\section*{Feed-supply ceiling on the etch rate: aluminium in chlorine}

\textbf{Student:} An aluminium film is etched in Cl$_2$, and the product is AlCl$_3$. Why should the gas feed limit the etch rate, if I can raise the plasma power and make the surface reaction faster?

\textbf{Lecturer:} Because each aluminium atom that leaves takes chlorine with it, and the feed delivers a finite number of chlorine atoms per second. Let $Q$ be the number of feed molecules entering per second, $m$ the largest number of usable etchant atoms one molecule can supply, and $q$ the net number of etchant atoms consumed per film atom removed. Let $n_s$ be the number of film atoms per unit volume, $A$ the exposed film area, and $R$ the thickness removed per unit time, averaged over $A$. The claim is
\begin{equation}
R \le \frac{mQ}{q\,n_s A}. \label{eq:ceiling}
\end{equation}
For Cl$_2$ feed and AlCl$_3$ product, $m=2$ and $q=3$, so the right-hand side is $2Q/(3n_sA)$.

\textbf{Student:} Does that hold at every instant? The chamber already contains chlorine when the plasma starts.

\textbf{Lecturer:} That stock has to be counted. The first derivation keeps it in the books, and the second starts without it.

\subsection*{First derivation: a balance over the chamber}

\textbf{Lecturer:} Call a chlorine atom \emph{unspent} while it is in the chamber and has not left the film in an AlCl$_3$ molecule. Chlorine in Cl$_2$, free Cl and chlorine adsorbed on a surface are all unspent. Let $N(t)$ be their number. The feed adds usable atoms at a rate $B(t)\le mQ$.

\textbf{Student:} And the etch removes them at what rate?

\textbf{Lecturer:} In a time $dt$ the film loses the volume $AR\,dt$, which holds $n_sAR\,dt$ aluminium atoms. Each one consumes $q$ chlorine atoms, so the etch spends $q n_s A R$ atoms per second. Let $W(t)\ge 0$ be the rate at which unspent atoms are lost in any other way, by pumping or by reaction with the mask. Then
\begin{equation}
\frac{dN}{dt} = B - q\,n_s A R - W. \label{eq:balance}
\end{equation}

\textbf{Student:} You can't drop $dN/dt$. If the stock is falling, the etch can run on more than the feed.

\textbf{Lecturer:} Keep it, then, and integrate from $0$ to $T$ with $Q$ and $A$ constant. With the time average $\bar R = T^{-1}\int_0^T R\,dt$,
\begin{equation}
q\,n_s A\,T\bar R = \int_0^T B\,dt - \int_0^T W\,dt - \bigl[N(T)-N(0)\bigr]. \label{eq:integrated}
\end{equation}
The first integral is at most $mQT$, and the second is not negative. Hence
\begin{equation}
\bar R \le \frac{mQ}{q\,n_s A} + \frac{N(0)-N(T)}{q\,n_s A\,T}. \label{eq:stock}
\end{equation}
If the stock at the end is no smaller than at the start, the last term is zero or negative, and
\begin{equation}
\bar R \le \frac{mQ}{q\,n_s A}.
\end{equation}
In a steady state $R=\bar R$ and $N(T)=N(0)$, which gives the claim (\ref{eq:ceiling}).

\textbf{Student:} And if the stock does fall?

\textbf{Lecturer:} It can't fall below zero. Put $N(T)\ge 0$ into (\ref{eq:stock}):
\begin{equation}
\bar R \le \frac{mQ}{q\,n_s A} + \frac{d_0}{T},
\qquad d_0 = \frac{N(0)}{q\,n_s A}. \label{eq:transient}
\end{equation}
The initial stock can pay for a thickness $d_0$ once. Its contribution to the average rate is at most $d_0/T$, a limit that falls as $1/T$.

\subsection*{Second derivation: the fate of each arriving atom}

\textbf{Student:} That was bookkeeping on a total. Can you get the result without an inventory?

\textbf{Lecturer:} Follow the atoms from their arrival. Start the feed at $t=0$ in a chamber free of chlorine, with a constant supply $B\le mQ$ of usable atoms per second. Let $\tau$ be the time since an atom arrived, and let $S(\tau)$ be the probability that it is still in the chamber and unspent, with $S(0)=1$. For an atom that has survived to age $\tau$, let $h_e(\tau)$ be the probability per unit time of being spent in AlCl$_3$, and $h_w(\tau)$ that of being lost unused. Both are non-negative. Survival obeys
\begin{equation}
\frac{dS}{d\tau} = -\bigl[h_e(\tau)+h_w(\tau)\bigr]S(\tau). \label{eq:survival}
\end{equation}
The probability of having been spent in the etch by age $t$ is
\begin{equation}
P(t) = \int_0^t h_e(\tau)\,S(\tau)\,d\tau .
\end{equation}

\textbf{Student:} A large $h_e$ would push that integral above one.

\textbf{Lecturer:} A large $h_e$ also makes $S$ fall faster. Add the non-negative term $h_wS$ to the integrand and use (\ref{eq:survival}):
\begin{equation}
P(t) \le \int_0^t (h_e+h_w)S\,d\tau = -\int_0^t \frac{dS}{d\tau}\,d\tau = 1-S(t) \le 1. \label{eq:fate}
\end{equation}
An atom can be spent once, whatever the reaction rate.

\textbf{Student:} That is a probability for one atom. I asked about nanometres per second.

\textbf{Lecturer:} Sum over ages at time $t$. Atoms with ages between $\tau$ and $\tau+d\tau$ arrived as a group of $B\,d\tau$. Of these, $B\,S(\tau)\,d\tau$ are expected to remain, and they are spent at the rate $h_e(\tau)$ each. The expected total spending rate is therefore
\begin{equation}
B\int_0^t h_e(\tau)S(\tau)\,d\tau = B\,P(t). \label{eq:spending}
\end{equation}
One removed aluminium atom takes $q$ different chlorine atoms, so the film loses $BP/q$ atoms per second. Dividing by $n_sA$ turns this into a thickness rate:
\begin{equation}
R(t) = \frac{B\,P(t)}{q\,n_s A} \le \frac{mQ}{q\,n_s A}. \label{eq:second}
\end{equation}
Here $R$ is the expected rate. The inequality is the claim again, and the equality shows what separates the rate from its ceiling: the factor $P$, and the ratio $B/(mQ)$.

\textbf{Student:} Show me that the two methods agree on more than an inequality.

\textbf{Lecturer:} Take constant $h_e$ and $h_w$, with $k=h_e+h_w>0$. Then $S=e^{-k\tau}$, and the second method gives the spending rate
\begin{equation}
B\,P(t) = \frac{B h_e}{k}\left(1-e^{-kt}\right).
\end{equation}
In the first method the etch spends $h_eN$ per second and $W=h_wN$, so (\ref{eq:balance}) reads $dN/dt=B-kN$. With $N(0)=0$ its solution is $N=B(1-e^{-kt})/k$, and $h_eN$ is the same spending rate.

\subsection*{Objections}

\textbf{Student:} The ceiling grows without limit as $A$ goes to zero. Does a tiny aluminium pad etch infinitely fast?

\textbf{Lecturer:} An upper bound that grows doesn't force the rate to grow. In the model with constant rates, let $h_e=\kappa A$, with $\kappa$ and $h_w$ positive and independent of $A$. At late times
\begin{equation}
R = \frac{B}{q\,n_s}\,\frac{\kappa}{\kappa A+h_w}. \label{eq:loading}
\end{equation}
For $A\to0$ this tends to the finite value $B\kappa/(q n_s h_w)$. For large $A$ the ratio of $R$ to $B/(q n_sA)$ tends to one. With $B=mQ$, the rate then approaches the feed-supply ceiling, and more exposed area means a lower rate.

The passage from small to large $A$ in (\ref{eq:loading}) is plotted here for $B=mQ$, with $Q$, $\kappa$ and $h_w$ held fixed; the rate and its ceiling are both divided by the small-area limit $B\kappa/(q n_s h_w)$. Towards small areas the ceiling keeps rising while the rate levels off, and towards large areas the rate closes in on the ceiling from below.

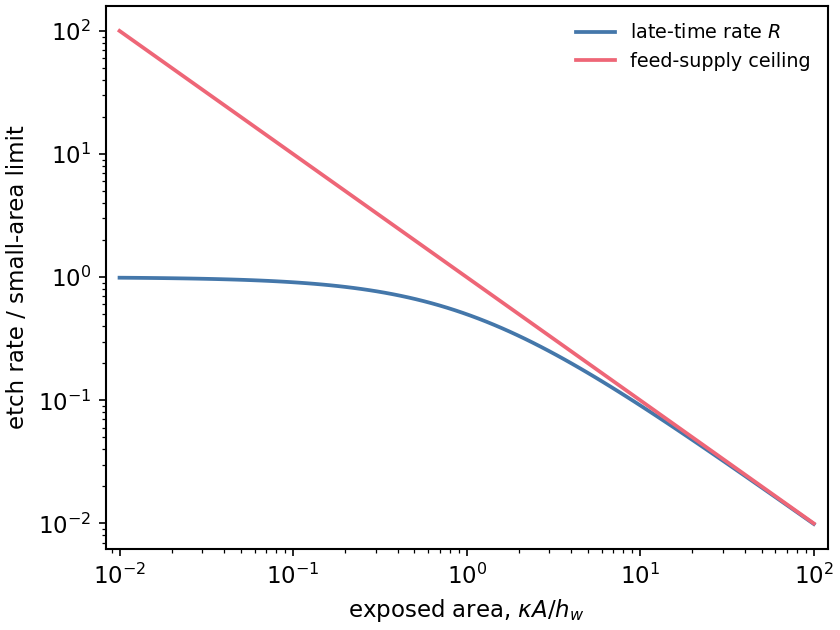

\textbf{Student:} Can the edge of the wafer etch faster than the ceiling?

\textbf{Lecturer:} Yes, because the bound applies to the area average. Take a fully exposed disc of radius $a$ with local rate $R\,(1/2+r^2/a^2)$. Its area average is
\begin{equation}
\frac{1}{\pi a^2}\int_0^a R\left(\frac12+\frac{r^2}{a^2}\right)2\pi r\,dr = R .
\end{equation}
If $R$ sits at the ceiling, the edge etches at $3/2$ of it and the centre at $1/2$.

\textbf{Student:} And if the plasma breaks up AlCl$_3$ and hands chlorine back?

\textbf{Lecturer:} Then $q$ has to be the net consumption. Suppose each AlCl$_3$ promptly returns $r$ of its three chlorine atoms, with $r<3$, while its aluminium still leaves the chamber. The balance then contains $q=3-r$. For $r=1$ the ceiling is $3/2$ of its value for $q=3$.

\subsection*{A worked case}

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} Use a model aluminium film with an assumed density of $n_s=60\ \mathrm{nm^{-3}}$ and an exposed area of $200\ \mathrm{cm^2}$. The Cl$_2$ feed is $\dot V=1\ \mathrm{cm^3/s}$, stated as the volume the gas would fill at $T_0=273.15$ K and $p_0=1$ atm. The ideal-gas law gives
\begin{equation}
Q=\frac{p_0\dot V}{k_BT_0}=2.69 \times 10^{19}\ \mathrm{s^{-1}} .
\end{equation}
With $m=2$ and $q=3$, the ceiling is
\begin{equation}
\frac{2Q}{3n_sA}=14.9\ \mathrm{nm/s}.
\end{equation}

\textbf{Student:} Suppose my log shows an average of $18$ nm/s. Is the ceiling wrong?

\textbf{Lecturer:} That reading is above the steady ceiling of the model, so ask how long the initial stock could support it. Let the chamber volume be $V=0.03\ \mathrm{m^3}$, filled at the start with Cl$_2$ at $p=1$ Pa and $T_g=300$ K, and assume that the surfaces hold no chlorine. Then $N(0)=2pV/(k_BT_g)$, and this stock pays for $d_0=4.02$ nm of film. By (\ref{eq:transient}), an average $\bar R$ above the ceiling requires
\begin{equation}
T \le \frac{d_0}{\bar R-2Q/(3n_sA)} = 1.31\ \mathrm{s}.
\end{equation}
If your average covers a longer time, the reading is wrong or at least one input or premise of the model is false for your run.

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Both assume conservation of chlorine atoms, take $n_s$, $A$, $q$ and $Q$ as constant, and let each feed molecule supply at most $m$ usable atoms. Apart from any stock present at the start, the feed is the sole source of usable chlorine. Return from the product is included in the net $q$.

\textbf{Student:} And what belongs to the first route alone?

\textbf{Lecturer:} It assumes a stock that is no smaller at the end than at the start. It needs no probabilities, and the reaction and loss rates may vary in time in any way. Its result is a bound on the time average, which becomes a bound on $R$ itself in a steady state. Without the condition on the stock, (\ref{eq:transient}) replaces the ceiling.

\textbf{Student:} The second route gave a bound at each instant. What did that cost?

\textbf{Lecturer:} It assumes an empty chamber at the start, a constant supply $B$, and probabilities $h_e$ and $h_w$ that depend on an atom's age and are the same for every arrival. It doesn't require a steady stock. If chlorine collects before the plasma is struck, atoms of equal age meet different conditions before and after the strike, and this premise fails. The first route covers that case by counting the collected chlorine in $N(0)$.